\section*{Nucleation rate from retention counts}

\subsection*{Problem}

An array of 4000 identical model Ge$_2$Sb$_2$Te$_5$ memory cells is held at 358 K. Each cell contains an amorphous hemispherical dome of radius $r=20$ nm, rounded to the nearest 1 nm. The array is read three times, at intervals of $\Delta=100$ h. The counts below, like the radius, are made for this exercise.

\begin{center}
\begin{tabular}{ccc}
Interval $i$ & Intact at start, $R_i$ & Failed during interval, $n_i$ \\
\hline
1 & 4000 & 398 \\
2 & 3602 & 385 \\
3 & 3217 & 321
\end{tabular}
\end{center}

Assume that nuclei form independently at a steady rate $J$ per unit volume and time, starting at $t=0$, and that the first supercritical nucleus makes its cell fail at once and permanently. Reads are free of error, and $\Delta$ is exact.

\begin{enumerate}
\item Derive the time $t_p$ to failed fraction $p$. [4 marks]
\item Infer $J$ and test whether the data are compatible with a constant rate. [8 marks]
\item Find the standard error of $J$. [4 marks]
\item Predict $t_p$ for $p=0.01$, for this dome and for one of radius $r'=10$ nm, taken as exact, with the same $J$. [4 marks]
\end{enumerate}

\subsection*{Solution}

\paragraph{1. Retention time.}
Let $V$ be the amorphous volume. Divide the time $t$ into $m$ equal steps. To first order in $1/m$, a nucleus forms in one step with probability $JVt/m$. Since the steps are independent, the probability that a cell is still intact is
\begin{equation}
S(t)=\lim_{m\to\infty}\left(1-\frac{JVt}{m}\right)^m=e^{-JVt}.
\end{equation}
Setting $1-S(t_p)=p$ gives
\begin{equation}
t_p=-\frac{\ln(1-p)}{JV}.
\label{eq:tp}
\end{equation}
At fixed $J$ and $p$, the retention time is inversely proportional to volume.

\paragraph{2. Inference of the rate.}
Define $x=JV\Delta$. A cell intact at the start of an interval survives it with probability $e^{-x}$ and fails with probability $1-e^{-x}$. Let
\begin{equation}
k=\sum_{i=1}^{3}n_i,\qquad M=\sum_{i=1}^{3}R_i .
\end{equation}
There are $k$ failures and $M-k$ survived cell-intervals, so the log-likelihood, up to a constant, is
\begin{equation}
\ell(x)=k\ln(1-e^{-x})-(M-k)x .
\end{equation}
Its derivative vanishes when
\begin{equation}
\frac{k}{e^x-1}=M-k,
\qquad\text{hence}\qquad
\hat x=\ln\frac{M}{M-k}.
\end{equation}
The table gives $k=1104$ and $M=10819$, so $\hat x=0.1076$.

For the hemisphere,
\begin{equation}
V=\int_0^r\pi(r^2-z^2)\,dz=\frac{2\pi r^3}{3},
\qquad
J=\frac{3\hat x}{2\pi r^3\Delta}.
\label{eq:J}
\end{equation}
The inferred rate is $J=64.2\ \mu\mathrm{m}^{-3}\,\mathrm{h}^{-1}$.

To test constancy, put $f=k/M$ and form
\begin{equation}
\chi^2=\sum_{i=1}^{3}\frac{(n_i-R_if)^2}{R_if(1-f)}=1.38 .
\end{equation}
Three failure fractions and one fitted parameter leave two degrees of freedom. In the large-count chi-squared approximation, the probability of a value at least this large is $e^{-\chi^2/2}=0.50$. It exceeds the chosen significance level of 0.05, so the test does not reject a constant rate.

\paragraph{3. Errors in the data.}
At the maximum, the second derivative of the log-likelihood is
\begin{equation}
\ell''(\hat x)=-\frac{k e^{\hat x}}{(e^{\hat x}-1)^2}
=-\frac{M(M-k)}{k}.
\end{equation}
The large-sample normal approximation to the likelihood therefore gives
\begin{equation}
\sigma_x=\sqrt{\frac{k}{M(M-k)}},
\end{equation}
a relative error of 3.0\%.

Treat the rounding error of the radius as uniform over a width $w=1$ nm, common to all cells and independent of the counting error. Its variance is
\begin{equation}
\sigma_r^2=\frac1w\int_{-w/2}^{w/2}u^2\,du=\frac{w^2}{12}.
\end{equation}
First-order propagation through equation~(\ref{eq:J}) yields
\begin{equation}
\left(\frac{\sigma_J}{J}\right)^2
=\left(\frac{\sigma_x}{\hat x}\right)^2
+9\left(\frac{\sigma_r}{r}\right)^2 .
\label{eq:error}
\end{equation}
The radius term, $3\sigma_r/r=4.3$\%, is larger than the counting term. The result is
\begin{equation}
J=(64.2\pm 3.4)\ \mu\mathrm{m}^{-3}\,\mathrm{h}^{-1}.
\end{equation}

\paragraph{4. Predictions.}
For the measured dome, $JV=\hat x/\Delta$, and equation~(\ref{eq:tp}) becomes
\begin{equation}
t_p=-\frac{\Delta\ln(1-p)}{\hat x}
=(9.34\pm 0.28)\ \mathrm{h}.
\end{equation}
The radius has cancelled, so this prediction carries the counting error but no radius error.

For the smaller dome,
\begin{equation}
t_p'=t_p\left(\frac{r}{r'}\right)^3
=(74.7\pm 3.9)\ \mathrm{h}.
\end{equation}
Here $r$ remains in the result. Since $r'$ is exact, the relative error of $t_p'$ equals that of $J$ in equation~(\ref{eq:error}). Reducing the radius from 20 nm to 10 nm multiplies the predicted retention time by 8.0.

The failed fraction of the smaller dome reaches the level $p=0.01$ well after that of the measured dome, at 74.7 h instead of 9.34 h, and the counts lie close to the curve of the measured dome. The curves show $1-S(t)$ for the two radii, both with the inferred rate $J=64.2\ \mu\mathrm{m}^{-3}\,\mathrm{h}^{-1}$ at 358 K, and the points are the cumulative failures divided by the initial number of cells.

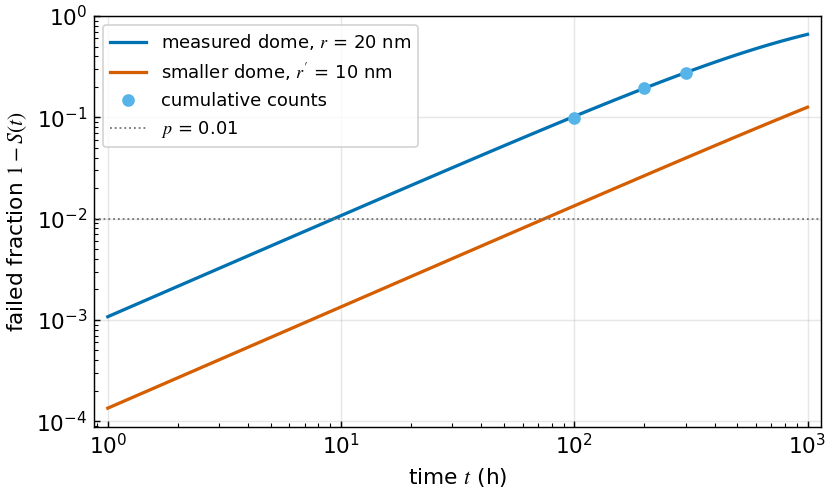

